FLEXURAL BRANCH OF A FREE-STANDING MoS₂ LAYER: q⁴ WHEN RELAXED, σq² + κq⁴ UNDER TENSION

Setting and conventions

I treat monolayer MoS₂ as three atomic planes, S–Mo–S, periodic in x and y and finite along z. Premises on symmetry: the Mo plane is a mirror plane z → −z, and a threefold axis runs along z. The layer touches no substrate and feels no external field. The interactions have finite range, so every lattice sum below converges.

Atom i sits at R_i = (x_i, y_i, z_i), with z measured from the Mo plane, and moves by u_i. The force on each atom vanishes at u = 0. This includes the case in which distant edges hold the layer stretched; positions, cell area A and density then refer to the stretched state. The cell mass is m_c and ρ = m_c/A. The tension σ is a force per length, isotropic in the plane, positive when the layer is pulled outward. The wave vector is q and the angular frequency ω.

The claim for the flexural (out-of-plane acoustic) branch is

ρω² = σq² + κq⁴ + O(q⁶),   (1)

so that a layer free of tension has ρω² = κq⁴ at leading order. For σ > 0 the two written terms are equal at q* = √(σ/κ).

ROUTE 1: FORCE CONSTANTS AND INVARIANCE CONDITIONS

Step 1. Write the energy in distances.

The energy E does not change under rigid translations, rotations and reflections, so I can write it as a smooth function of the pair quantities s_b = |r_b|²/2. Here b is a pair (i, j) and r_b = R_j − R_i = (x_b, y_b, z_b). Let t_b = ∂E/∂s_b and k_bb′ = ∂²E/∂s_b∂s_b′ at equilibrium. This representation is not unique, and any choice serves. It covers many-body forces, since k_bb′ may couple different pairs.

With Δ_b = u_j − u_i, the displacement changes s_b by r_b·Δ_b + |Δ_b|²/2. The terms of first order in u must cancel, which is the force balance

Σ_j t_ij r_ij = 0 for every atom i.   (2)

The second-order energy E₂ obeys

2E₂ = Σ_b t_b |Δ_b|² + Σ_bb′ k_bb′ (r_b·Δ_b)(r_b′·Δ_b′).   (3)

Step 2. Read off the first two conditions.

Let Φ_iα,jβ be the second derivatives of E with respect to the displacements.

Translation: a uniform u gives Δ_b = 0, so Σ_j Φ_iα,jβ = 0.

Rotation (Born–Huang): take u_i = Ω × R_i. Then r_b·Δ_b = 0 for every pair, and the k-terms give no force. The t-terms give a force proportional to Ω × Σ_j t_ij r_ij, which is zero by (2). For Ω along y the displacement is (z, 0, −x), hence

Σ_j [Φ_iα,jx z_j − Φ_iα,jz x_j] = 0.   (4)

Since (2) holds in the stretched layer too, (4) survives tension.

Step 3. Expand the dynamical problem.

Take q along x. With the phase convention exp[iq(x_j − x_i)], the Fourier sum of Φ is a matrix C(q) in the coordinates of one cell, and C v = ω² M v with M the diagonal mass matrix. Expand

C = C₀ + iqC₁ − (q²/2)C₂ + …,

where C_n contains Φ weighted by (x_j − x_i)ⁿ. C₀ and C₂ are symmetric, and C₁ is antisymmetric.

Two cell vectors matter. Z has displacement 1 along z on every atom. ζ has displacement z_i along x on atom i. Translation gives C₀Z = 0. Translation allows x_j in (4) to be replaced by x_j − x_i, so (4) becomes

C₁Z = C₀ζ.   (5)

Both Z and ζ are odd under the mirror, whereas rigid in-plane translations are even and do not mix with them. I assume that every other odd mode at q = 0 is stable, with ω² > 0. Then Z spans the null space of C₀ in the odd sector, and the flexural eigenvalue is analytic near q = 0. Because C(−q) is the complex conjugate of C(q), it is also even:

ω² = λ₂q² + λ₄q⁴ + ….

Evenness and the threefold axis together give a sixfold pattern in the plane. Polynomials of degree 2 and 4 contain angular harmonics up to the fourth, so both coefficients are isotropic, and q along x represents every direction.

Now put v = Z + qv₁ + q²v₂ + … and collect orders.

Order q: C₀v₁ + iC₁Z = 0. By (5), v₁ = −iζ, up to a multiple of Z that I remove by normalisation. In real space u_x = −z ∂w/∂x, with w the height: each cross-section tilts with the local slope.

Order q²: C₀v₂ + iC₁v₁ − C₂Z/2 = λ₂MZ. Multiplying from the left by Zᵀ removes v₂, and

m_c λ₂ = ZᵀC₁ζ − ZᵀC₂Z/2 = −ζᵀC₀ζ − ZᵀC₂Z/2,   (6)

where the last step uses the antisymmetry of C₁ and (5). This is the q² coefficient of the effective out-of-plane element, the one left after all other coordinates have been eliminated.

Step 4. Bring in the Huang condition.

Define the brackets

[αβ,γδ] = Σ_(i in cell) Σ_j Φ_iα,jβ (R_j − R_i)_γ (R_j − R_i)_δ.

Then ZᵀC₂Z = [zz,xx]. Expanding (z_j − z_i)² and using translation for the squared terms gives [xx,zz] = −2ζᵀC₀ζ. Equation (6) becomes

m_c λ₂ = ([xx,zz] − [zz,xx])/2.   (7)

The Huang condition for a stress-free state says that these two brackets are equal. I derive it together with its extension to finite tension.

Insert v = Z − iqζ in the quadratic form v†Cv. Its q² part is −ZᵀC₂Z/2 + 2ZᵀC₁ζ + ζᵀC₀ζ, which by (5) equals the right side of (6). The same form follows from (3). Apart from a phase factor,

Δ_b = iq(−z_b, 0, x_b) + O(q²),

so r_b·Δ_b = iq(−x_b z_b + z_b x_b) + O(q²) = O(q²). The k-terms therefore start at q⁴. The t-terms leave

m_c λ₂ = Σ_b t_b (x_b² + z_b²), pairs counted once per cell.   (8)

The z² part vanishes: multiply the z component of (2) by z_i, sum over the cell and symmetrise in i and j, which gives Σ_b t_b z_b² = 0. The x² part is the tension: stretching x by a factor 1 + ε changes the cell energy by ε Σ_b t_b x_b² to first order, and this work is εAσ. Internal relaxation adds nothing at first order because the atomic forces vanish. Hence

m_c λ₂ = Aσ.   (9)

For σ = 0 this is the Huang equality [xx,zz] = [zz,xx], and the q² term is gone. Dividing by A and defining κ = m_cλ₄/A gives (1). At σ = 0, stability requires κ ≥ 0; I take κ > 0.

Step 5. Check the algebra on a ladder.

I want one case where everything closes. Take a strip of period p with atoms at (np, ±d) in the x–z plane and pair forces along legs (L), rungs (R) and both diagonals (D). Balance (2) gives t_R = −2t_D. Let s = sin(qp/2), c = cos(qp/2) and g = t_L − t_D + k_L p². In the odd sector, with common height W and opposite x displacements ±U, the elements are

C_WW = 8s²(t_L + t_D + 4k_D d²),
C_UU = 8s²g + 8k_D p²c²,
C_UW = 16i k_D p d s c.

The bare element C_WW keeps a q² term even when every t_b is zero. Eliminating U at ω = 0, which leaves the q² coefficient unchanged, yields

C_eff = C_WW − |C_UW|²/C_UU = 8s²(t_L + t_D) + 32k_D d² s⁴g/(k_D p²c² + s²g).   (10)

The diagonal stiffness has dropped out at order q². What remains there is 2p²(t_L + t_D)q², and 2p²(t_L + t_D) is also the derivative of the cell energy with respect to stretch. With every t_b = 0, the leading term is 2d²p⁴k_L q⁴: the legs resist bending because one side lengthens and the other shortens.

ROUTE 2: ENERGY OF A SURFACE

Step 1. Let rotation fix the slope term.

Here I drop atoms and force constants. The layer is a surface r(x, y) = (x + u, y + v, w), labelled by its coordinates in the flat, possibly stretched, reference state. The energy per reference area, f, depends on first and second derivatives of r. Translation excludes r itself.

Consider first a slope along x. To the order needed, f contains a linear term σ ∂u/∂x, which defines the tension, and possibly (S/2)(∂w/∂x)². Tilt the flat layer rigidly by an angle θ:

∂u/∂x = cos θ − 1, ∂w/∂x = sin θ.

At order θ² the energy changes by (S − σ)θ²/2. Rotational invariance makes this zero, so S = σ. A layer without tension has no energy quadratic in the slope.

The full statement is that first derivatives enter through the strain E_ab = (∂_a r·∂_b r − δ_ab)/2. For the x direction,

E_xx = ∂u/∂x + [(∂u/∂x)² + (∂v/∂x)² + (∂w/∂x)²]/2,

and the tilt gives E_xx = 0 at every θ.

Step 2. Add the bending energy.

Second derivatives enter through the curvature b_ab = n·∂_a∂_b r, with n the unit normal, and through gradients of E_ab. To first order b_ab = ∂_a∂_b w. The mirror forbids terms linear in b and products of E with b. Gradients of E enter linearly as boundary terms or quadratically as terms of fourth order in w, so they do not affect the harmonic flexural wave.

For a symmetric 2 × 2 tensor b, the threefold axis leaves two quadratic invariants, (tr b)² and det b. To second order in w,

det b = ∂_x(∂_x w ∂_y² w) − ∂_y(∂_x w ∂_x∂_y w),

which is a boundary term. The part of f quadratic in w is therefore

f_w = (σ/2)|∇w|² + (κ/2)(∇²w)².   (11)

The linear terms σ(∂u/∂x + ∂v/∂y) integrate to the boundary, and quadratic terms in the in-plane strain do not contain w at this order.

Step 3. Find the motion.

Place the mass on the surface, with kinetic energy (ρ/2)(∂w/∂t)² per area. Varying the action and integrating by parts once for the slope term and twice for the curvature term gives

ρ ∂²w/∂t² = σ∇²w − κ∇⁴w.   (12)

A wave w = W cos(qx − ωt) then obeys ρω² = σq² + κq⁴. For σ = 0, ω = q²√(κ/ρ).

Step 4. Locate the crossover.

Setting σq² = κq⁴ with q > 0 gives q* = √(σ/κ). The local exponent of the branch is

d ln ω/d ln q = 1 + q²/(q² + q*²),   (13)

which rises from 1 at small q through 3/2 at q* towards 2. If σ is negative, (1) gives ω² < 0 at sufficiently small q, so an unbounded flat layer is unstable under compression.

NUMBERS AT 1 PERCENT BIAXIAL STRAIN

For the relaxed model layer I adopt the in-plane lattice constant compiled for bulk 2H-MoS₂, a = 3.16 Å at 300 K (arXiv:1605.07067). The stretched lattice constant is a(1 + ε), with ε the strain, and A = (√3/2)a²(1 + ε)². Masses of 95.95 amu for Mo and 32.06 amu for S give ρ = 3.01 × 10⁻⁶ kg/m² in the stretched state.

Two parameters are assumed: a biaxial modulus of 160 N/m, defined by σ = modulus × ε, and a bending rigidity κ = 9 eV, used with and without strain. The frequencies below belong to this model and keep the two terms written in (1).

σ = 1.60 N/m
q* = 1.05 nm⁻¹, wavelength 2π/q* = 5.96 nm
sound speed √(σ/ρ) = 729 m/s

q (nm⁻¹) | ω/2π stretched (GHz) | ω/2π relaxed (GHz)
0.1 | 11.6 | 1.09
1 | 160 | 109
3 | 1050 | 981

In the first row tension raises the frequency more than tenfold; in the last row it raises it by less than a tenth. The crossover lies within a tenth of the distance 2π/[√3 a(1 + ε)] from the zone centre to the edge midpoint M.

The stretched branch follows the tension term alone at small q and approaches the steeper relaxed branch at large q, with the change of slope spread around q*. The curves show ω/2π against q on logarithmic axes for the model layer at 1 percent strain and without strain, with the modulus held at 160 N/m and κ at 9 eV.

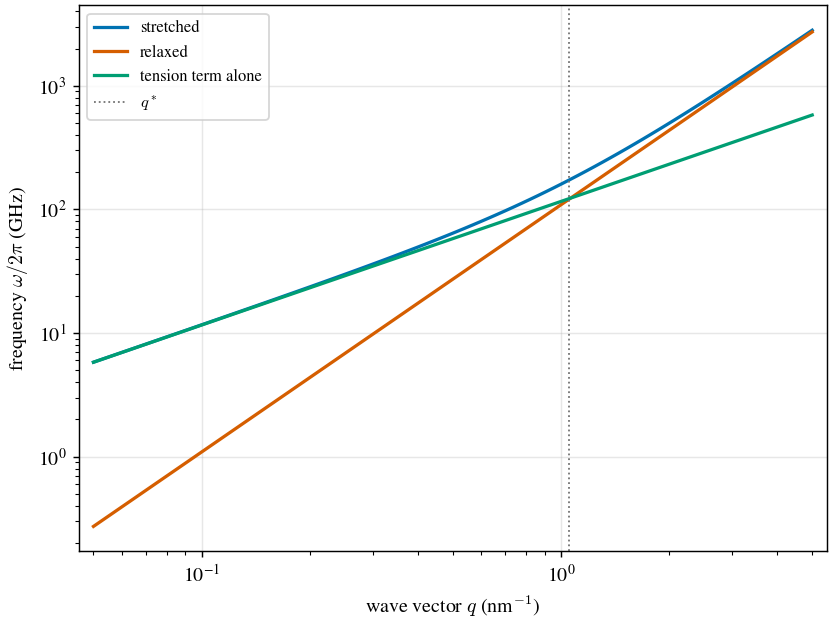

WHAT EACH ROUTE ASSUMES

Route 1 assumes harmonic motion about a state with zero force on each atom, interactions of finite range, and an energy invariant under translations, rotations and reflections. It uses the mirror to keep in-plane acoustic modes out of the flexural problem, the stability of the other odd modes at q = 0 to make the expansion regular, and the threefold axis for isotropy. It needs neither pair forces nor a thin layer. Its κ is the whole q⁴ coefficient of ρω² in the chosen state of strain.

Route 2 assumes a smooth surface whose local energy contains first and second derivatives with constant coefficients. It uses the same mirror and threefold axis. It takes κ as a material parameter, and it places the mass on the surface.

The last assumption can be lifted. Cross-sections that tilt with the slope add a kinetic energy (J/2)|∇(∂w/∂t)|², with J = Σ m_i z_i²/A summed over the cell. Then

ρω² = (σq² + κq⁴)/(1 + Jq²/ρ) = σq² + (κ − σJ/ρ)q⁴ + O(q⁶).

The κ of Route 1 therefore corresponds to κ − σJ/ρ in the surface model, and the two coincide at σ = 0. With an assumed height of 0.16 nm for the sulfur planes above and below Mo, σJ/ρ is 0.102 eV, less than two percent of the assumed κ. The coefficient of q² and the absence of the q² term at zero tension are untouched.

Both routes need a free-standing layer. A substrate that adds an energy (G/2)w² per area breaks translational invariance along z and puts a constant G into ρω², so the branch then starts at ω = √(G/ρ).